Quenching of orbital angular momentum and the residual g shift

1. Model and conventions

An electron trapped at a defect in an oxide film can carry a magnetic moment from its spin and from its orbital motion. We show that the field of the neighbouring atoms removes the orbital moment from a nondegenerate level, and that spin-orbit coupling restores a part of it. The restored part shifts the g factor, which fixes the magnetic field at which the centre absorbs a given microwave frequency.

The model is a vanadyl centre, VO²⁺, in an oxide layer. We treat it as one d electron on a site of symmetry C4v, with the V–O bond along z and four further neighbours on the x and y axes. The five d orbitals share one real radial function. With a common normalisation factor, their angular parts are

xy,  xz,  yz,  (x² − y²)/2,  (2z² − x² − y²)/(2√3),

each divided by r². We label them |xy⟩, |xz⟩, |yz⟩, |x²−y²⟩ and |z²⟩. The spin-free Hamiltonian H₀ includes the crystal field. We assume that it has the following levels, with all three gaps positive:

Orbital    Symmetry    Energy
xy         B₂          0
x²−y²      B₁          Δ₁
xz, yz     E           Δ₂
z²         A₁          Δ₃

The orbital angular momentum L and the spin S are measured in units of ħ. In a magnetic field B the Hamiltonian is

H = H₀ + λ L·S + μ_B B·(L + gₑS).   (1)

Here λ is the spin-orbit constant, μ_B is the Bohr magneton, and the free-electron g factor gₑ = 2.00232 is taken positive. We also use (1) for a many-electron term, with L and S its total angular momenta and λ the constant of that term.

The g tensor is defined by the part of the ground-level energy that is linear in the field:

H_Z = μ_B Σ_ij B_i g_ij S_j.   (2)

In (2), S acts as an effective spin among the ground states, whose phases are chosen so that g tends to gₑ as λ tends to zero. For an axial centre we write g∥ = g_zz and g⊥ = g_xx = g_yy.

2. First route: symmetry and perturbation theory

Step 1. A nondegenerate level has no orbital moment.

H₀ consists of kinetic energy and a real potential. If ψ is an eigenfunction, its complex conjugate is therefore an eigenfunction of the same energy. In a nondegenerate level the two differ by a phase at most, so ψ can be chosen real.

The operator L = −i r × ∇ is −i times a real operator. Its expectation value in a real state is thus −i times a real integral. But L is Hermitian, so the expectation value is also real. A number that is both real and imaginary is zero:

⟨ψ|L|ψ⟩ = 0.   (3)

This is the quenching of orbital angular momentum. It concerns the mean of each component; L² keeps its value of 6 in every d orbital.

Step 2. A degenerate level must pass a symmetry test.

By the same argument a degenerate level has a real basis. In that basis each component of L is an imaginary Hermitian matrix, and such a matrix is antisymmetric.

Let the level carry the representation Γ of the site group. An operation R acts on the basis through a real orthogonal matrix U, with trace χ(R), and turns a matrix A into UAUᵀ. The antisymmetric matrices transform among themselves. They carry the antisymmetric square of Γ, written {Γ²}. If U has the eigenvalues η_k, the eigenvalues in {Γ²} are the products η_k η_l with k < l. Their sum is the character

{χ²}(R) = [χ(R)² − χ(R²)]/2.   (4)

The three matrices of L must also transform as the components of an axial vector. By Schur's lemma, the components that belong to one irreducible representation can have nonzero matrices only if that representation occurs in {Γ²}.

In the cubic group Oh an axial vector belongs to T₁g. The square of an even or an odd representation is even, so it is enough to work in the rotation subgroup O. The upper rows below are its characters, and the last three follow from (4).

Class of R       1    8C₃   3C₂   6C₄   6C₂′
Class of R²      1    C₃    1     C₂    1
A₁               1    1     1     1     1
A₂               1    1     1    −1    −1
E                2   −1     2     0     0
T₁               3    0    −1     1    −1
T₂               3    0    −1    −1     1
{A₁²}, {A₂²}     0    0     0     0     0
{E²}             1    1     1    −1    −1
{T₁²}, {T₂²}     3    0    −1     1    −1

The antisymmetric square of an A level is empty, that of E is A₂, and that of T₁ or T₂ is T₁. Orbital angular momentum can therefore survive in cubic T₁ and T₂ levels. It is quenched in A₁, A₂ and E, although E is degenerate.

In C4v the pair xz, yz has the characters 2, 0, −2, 0, 0 on the classes 1, 2C₄, C₂, 2σv, 2σd. Equation (4) gives 1, 1, 1, −1, −1, which are the characters of L_z. That pair can keep a moment along z. The xy ground orbital of our centre is nondegenerate and keeps none.

Step 3. Spin-orbit coupling brings back part of the moment.

Let |G⟩ be a nondegenerate ground orbital of energy W_G, and let |n⟩ be the real excited orbitals, of energies W_n. Treat V = H − H₀ as a perturbation. Degenerate perturbation theory gives, through second order, an operator on the spin states of the ground orbital:

H_eff = ⟨G|V|G⟩ − Σ_n ⟨G|V|n⟩⟨n|V|G⟩/(W_n − W_G).

By (3), both terms of V that contain L drop out of the first-order part. What remains is gₑμ_B B·S, the energy of a free spin.

The spin Zeeman term does not connect different orbitals. The matrix elements in the second-order part are therefore

⟨G|V|n⟩ = Σ_i ⟨G|L_i|n⟩ (λS_i + μ_B B_i).

Collect the orbital factors in the tensor

Λ_ij = Σ_n ⟨G|L_i|n⟩⟨n|L_j|G⟩/(W_n − W_G).   (5)

Each numerator is a product of two imaginary numbers, so Λ is real. Complex conjugation interchanges i and j, so Λ is also symmetric. Then

H_eff = gₑμ_B B·S − Σ_ij Λ_ij (λS_i + μ_B B_i)(λS_j + μ_B B_j).

The product contains three kinds of term. The term in λ² does not depend on the field; for S = 1/2 it is a constant, because S_i S_j + S_j S_i = δ_ij/2. The term in B² moves all spin states equally. The two cross terms are equal and add up to −2λμ_B Σ_ij B_i Λ_ij S_j. Comparison with (2) gives

g_ij = gₑδ_ij − 2λΛ_ij.   (6)

Along any principal axis, (5) is a sum of squared moduli divided by positive gaps. A nonzero shift therefore has the sign opposite to that of λ.

Step 4. Evaluate the tensor for the xy orbital.

Apply L_z = −i(x ∂/∂y − y ∂/∂x) and its cyclic partners to the polynomials of section 1:

L_x|xy⟩ = i|xz⟩,
L_y|xy⟩ = −i|yz⟩,
L_z|xy⟩ = −2i|x²−y²⟩.

Each component reaches a different excited orbital, so Λ is diagonal. Its elements are Λ_xx = Λ_yy = 1/Δ₂ and Λ_zz = 4/Δ₁. Equation (6) becomes

g∥ = gₑ − 8λ/Δ₁,   g⊥ = gₑ − 2λ/Δ₂.   (7)

The factor 8 is the 2 from the cross terms times the squared modulus 4 of the matrix element of L_z.

Step 5. Evaluate it for two other ground states.

Suppose that x²−y² lies lowest. The same operators give

L_x|x²−y²⟩ = −i|yz⟩,
L_y|x²−y²⟩ = −i|xz⟩,
L_z|x²−y²⟩ = 2i|xy⟩.

The moduli are unchanged. The shifts are again −8λ/Δ₁ and −2λ/Δ₂, where Δ₁ is now the gap up to xy and Δ₂ the gap up to xz, yz.

Next take an F term, with L = 3, in a cubic field. It splits into A₂, T₁ and T₂. Let A₂ lie lowest, and let 10Dq denote the gap from A₂ to T₂. The states L_i|A₂⟩ transform as T₁ × A₂, which is T₂ by the character table. All contributions to (5) thus share one denominator, and completeness gives Λ_ij = ⟨A₂|L_i L_j|A₂⟩/(10Dq). Cubic symmetry makes the numerator a multiple of δ_ij, and its trace is L(L + 1) = 12. Hence Λ_ij = 4δ_ij/(10Dq), and

g = gₑ − 8λ/(10Dq).   (8)

3. Second route: the eigenstates of the double group

This route first solves the zero-field problem with spin-orbit coupling included. It then reads the magnetic moment from the eigenvectors.

Step 1. Change to states of definite L_z.

Use the states |m⟩, with m from −2 to 2. With L± = L_x ± iL_y, the Condon–Shortley phase convention gives

L±|m⟩ = √[6 − m(m ± 1)] |m ± 1⟩.

The state |0⟩ is z², and |1⟩ and |−1⟩ span the pair xz, yz. Since |±2⟩ is proportional to (x ± iy)², the other two eigenstates of H₀ are

|p⟩ = (|2⟩ − |−2⟩)/√2 = i|xy⟩,
|q⟩ = (|2⟩ + |−2⟩)/√2 = |x²−y²⟩.

The ladder formula yields

L_z|p⟩ = 2|q⟩,       L_z|q⟩ = 2|p⟩,
L₊|p⟩ = −√2|−1⟩,     L₊|q⟩ = √2|−1⟩,
L₋|p⟩ = √2|1⟩,       L₋|q⟩ = √2|1⟩.   (9)

Step 2. Sort the ten states into blocks.

Add the spin projection m_s = ±1/2, written ↑ or ↓, and put m_j = m + m_s. A quarter turn about z, applied to orbit and spin together, multiplies a state by exp(−iπm_j/2). Four such turns give −1, so the states carry representations of the double group.

The quarter turn commutes with H₀ + λL·S. This operator therefore connects no states except those whose m_j are equal or differ by a multiple of 4. The ten states fall into four blocks:

m_j = 5/2, −3/2:    |p↑⟩,  |q↑⟩,  |−1↓⟩
m_j = 3/2, −5/2:    |p↓⟩,  −|q↓⟩,  −|1↑⟩
m_j = 1/2:          |0↑⟩,  |1↓⟩
m_j = −1/2:         |0↓⟩,  |−1↑⟩

The minus signs in the second block are a choice of phase. Insert (9) into L·S = L_z S_z + (L₊S₋ + L₋S₊)/2. In the bases listed, the first two blocks have the same matrix:

      [  0        λ       −λ/√2     ]
M =   [  λ        Δ₁       λ/√2     ]   (10)
      [ −λ/√2     λ/√2     Δ₂ + λ/2 ]

Each eigenvalue of M thus occurs twice and forms a Kramers doublet.

In a d shell L·S has the eigenvalues 1 and −3/2. By Weyl's inequality, no level moves by more than 3|λ|/2 when the coupling is switched on. We assume that 3|λ| is smaller than each of the three gaps. The ground doublet is then the one that grows out of xy, and it belongs to the lowest eigenvalue ε of M.

Let (a, b, c) be the real eigenvector for ε, with a² + b² + c² = 1. The two ground states are

|ψ₁⟩ = a|p↑⟩ + b|q↑⟩ + c|−1↓⟩,
|ψ₂⟩ = a|p↓⟩ − b|q↓⟩ − c|1↑⟩.

Step 3. Read off the moments.

L_z and S_z conserve m_j and so do not connect the two states. From (9),

⟨ψ₁|L_z|ψ₁⟩ = 4ab − c²,
⟨ψ₁|S_z|ψ₁⟩ = (a² + b² − c²)/2.   (11)

Both values change sign in ψ₂. For a transverse field we need the raising operators:

L₊|ψ₂⟩ = −√2(a + b)|−1↓⟩ − √2c(|p↑⟩ + |q↑⟩),
S₊|ψ₂⟩ = a|p↑⟩ − b|q↑⟩.

Their overlaps with ψ₁ are

⟨ψ₁|L₊|ψ₂⟩ = −2√2c(a + b),
⟨ψ₁|S₊|ψ₂⟩ = a² − b².   (12)

The lowering operators take ψ₂ into the block with m_j = 1/2, which has no overlap with the doublet. Within the doublet the Zeeman term of (1) therefore has the form (2), with ψ₁ and ψ₂ as effective spin up and down. An effective spin 1/2 has the diagonal element 1/2 for S_z and the off-diagonal element 1 for S₊. Hence

g∥ = gₑ(a² + b² − c²) + 8ab − 2c²,
g⊥ = gₑ(a² − b²) − 2√2c(a + b).   (13)

At λ = 0 the matrix M is diagonal, so a = 1 and b = c = 0. The orbital elements in (11) and (12) vanish, and g∥ = g⊥ = gₑ. This is quenching again: the crystal field has locked m = 2 and m = −2 together with equal weights.

Step 4. Solve for the eigenvector.

The second and third rows of the eigenvalue equation are

λa + (Δ₁ − ε)b + (λ/√2)c = 0,
−(λ/√2)a + (λ/√2)b + (Δ₂ + λ/2 − ε)c = 0.

With the determinant N = (Δ₁ − ε)(Δ₂ + λ/2 − ε) − λ²/2, their solution is

b/a = −λ(Δ₂ + λ − ε)/N,
c/a = λ(Δ₁ + λ − ε)/(√2 N).   (14)

The first row, εa = λb − (λ/√2)c, then fixes the energy as the lowest root of

ε = −λ²[(Δ₂ + λ − ε) + (Δ₁ + λ − ε)/2]/N.   (15)

Equations (13) to (15) determine both g factors without an expansion in λ.

Step 5. Expand for weak coupling.

Put u = λ/Δ₁ and v = λ/Δ₂. By (15), ε is of order λ², so it first affects (14) at order λ³. Through second order,

b/a = −u(1 + v/2),
c/a = (v/√2)(1 + u − v/2),
a² = 1 − u² − v²/2.

Substitution in (13) gives, with remainders of order λ³,

g∥ = gₑ − 8u − 4uv − (gₑ + 1)v²,
g⊥ = gₑ − 2v − 2gₑu² − (gₑ/2 − 1)v².   (16)

The linear terms are those of (7). They come from the orbital elements in (11) and (12), since the spin elements first change at second order. To first order, ⟨L_z⟩ = −4λ/Δ₁ in ψ₁. For positive λ the restored orbital moment opposes the spin moment and lowers g.

Step 6. Treat the other levels.

A turn by one eighth of a revolution about z interchanges xy and x²−y², apart from a sign. It mixes xz with yz and leaves z² and L·S unchanged. It thus converts our model into the one with x²−y² lowest, and it does not alter an axial g tensor. Equations (13) to (16) hold for that ground state too, with the gaps measured from it.

In a cubic field, |q⟩ and |0⟩ form the E level. L_z turns |q⟩ into |p⟩ and annihilates |0⟩, while L₊ and L₋ lead to m = ±1. All these results lie outside the level, so L vanishes within E.

To isolate the cubic T₂ level, set Δ₂ = 0 and let Δ₁ = Δ₃ tend to infinity, so that b = 0. The remaining part of M is λ times a fixed matrix and has the eigenvalues −λ/2 and λ. The eigenvector for −λ/2 has a² = 2/3 and c² = 1/3. Equation (11) gives ⟨L_z⟩ = −1/3 however weak the coupling is, so the orbital moment survives in T₂.

In the F term, the A₂ state transforms like xyz and again has the form |p⟩, now built from states with L = 3. Its partner |q⟩ transforms like z(x² − y²) and belongs to T₂. Take S = 1 or 3/2. The states |p, m_s⟩ then have distinct eigenvalues under the quarter turn, so each grows into a separate eigenvector. In it the amplitude a of |p, m_s⟩ tends to 1, and the other amplitudes are at most of order λ. With b the amplitude of |q, m_s⟩, the row of the eigenvalue equation for that state reads, to first order,

2λm_s a + (10Dq)b = 0.

Hence ⟨L_z⟩ = 4ab = −8λm_s/(10Dq). Adding the spin part gₑm_s gives (8) along z, and cubic symmetry gives the same along x and y.

4. Numbers for the model centre

Assume λ = 20 meV, Δ₁ = 2.0 eV, Δ₂ = 1.6 eV and Δ₃ = 3.5 eV. These are parameters of the model, and the results below are the model's. They satisfy the condition that 3|λ| lie below each gap, and they give u = 0.0100 and v = 0.0125.

Formula                      g∥        g⊥
First order, (7)             1.92232   1.97732
Second order, (16)           1.92135   1.97692
Unexpanded, (13) to (15)     1.92137   1.97692

The first-order shifts from gₑ differ from the unexpanded shifts by 1.2 % for g∥ and 1.6 % for g⊥.

The g factors g∥ and g⊥ are plotted against λ at fixed Δ₁ = 2.0 eV and Δ₂ = 1.6 eV, from the first-order result (7), the second-order result (16) and the unexpanded equations (13) to (15). Both fall from gₑ as the coupling restores orbital moment, g∥ the faster, and the three formulas nearly coincide at the model value λ = 20 meV. At stronger coupling the first-order lines lie above the unexpanded curves, while the second-order curves stay closer and fall slightly below them.

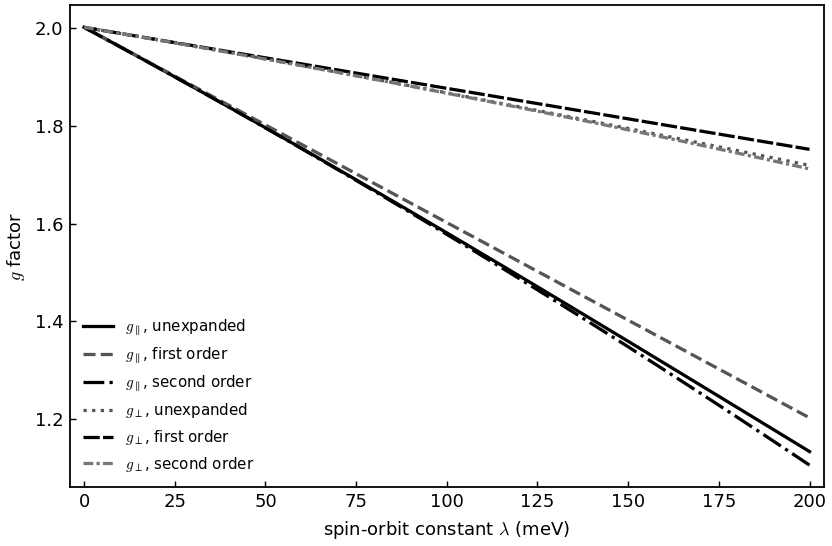

The excited orbitals have a total weight b² + c² = 1.80 × 10⁻⁴ in the ground doublet, and the residual orbital angular momentum in ψ₁ is ⟨L_z⟩ = −0.0403. The moment is larger in magnitude than the weight because it is linear in the small amplitude b, while the weight is quadratic in b and c.

By (2), a field along a principal axis splits the doublet by gμ_B B. Resonance at the frequency ν requires hν = gμ_B B, with h the Planck constant. At ν = 9.5 GHz a free spin resonates at 339.0 mT. With the unexpanded g factors, the model centre resonates at 353.3 mT for a field along the V–O bond and at 343.3 mT for a field across it.

5. What each route assumes

Both routes start from (1). The neighbours are fixed, a single constant λ describes the spin-orbit coupling, and the Zeeman energy is small compared with the gaps above the ground level. The factors 8 and 2 in (7) and (8) rest in both routes on states of a single d shell or F term, which fix the matrix elements of L.

The first route needs a real, spin-free H₀ to prove quenching, and the site group to decide which degenerate levels can keep a moment. Neither argument uses the d character of the orbitals. Equation (6) adds two premises: the ground orbital is nondegenerate, and |λ| is small compared with the gaps. It holds for any spin and any site symmetry, and it gives g to first order in λ.

The second route needs a fourfold axis and a specified set of states, which together reduce the d-electron problem to the matrix (10). It uses neither the reality argument nor the antisymmetric square nor a sum over excited states, and it establishes quenching level by level from explicit eigenvectors. Equations (13) to (15) describe the ground doublet to all orders in λ under the stated condition that 3|λ| lie below each gap. The series (16) adds the premise that |u| and |v| are small, and the treatment of the F term takes S = 1 or 3/2 with |λ| small compared with 10Dq.

The gap Δ₃ appears in neither result. The first route excludes it at first order, because no component of L connects xy to z². The second excludes it at every order in λ, because z² lies in different blocks from the ground doublet.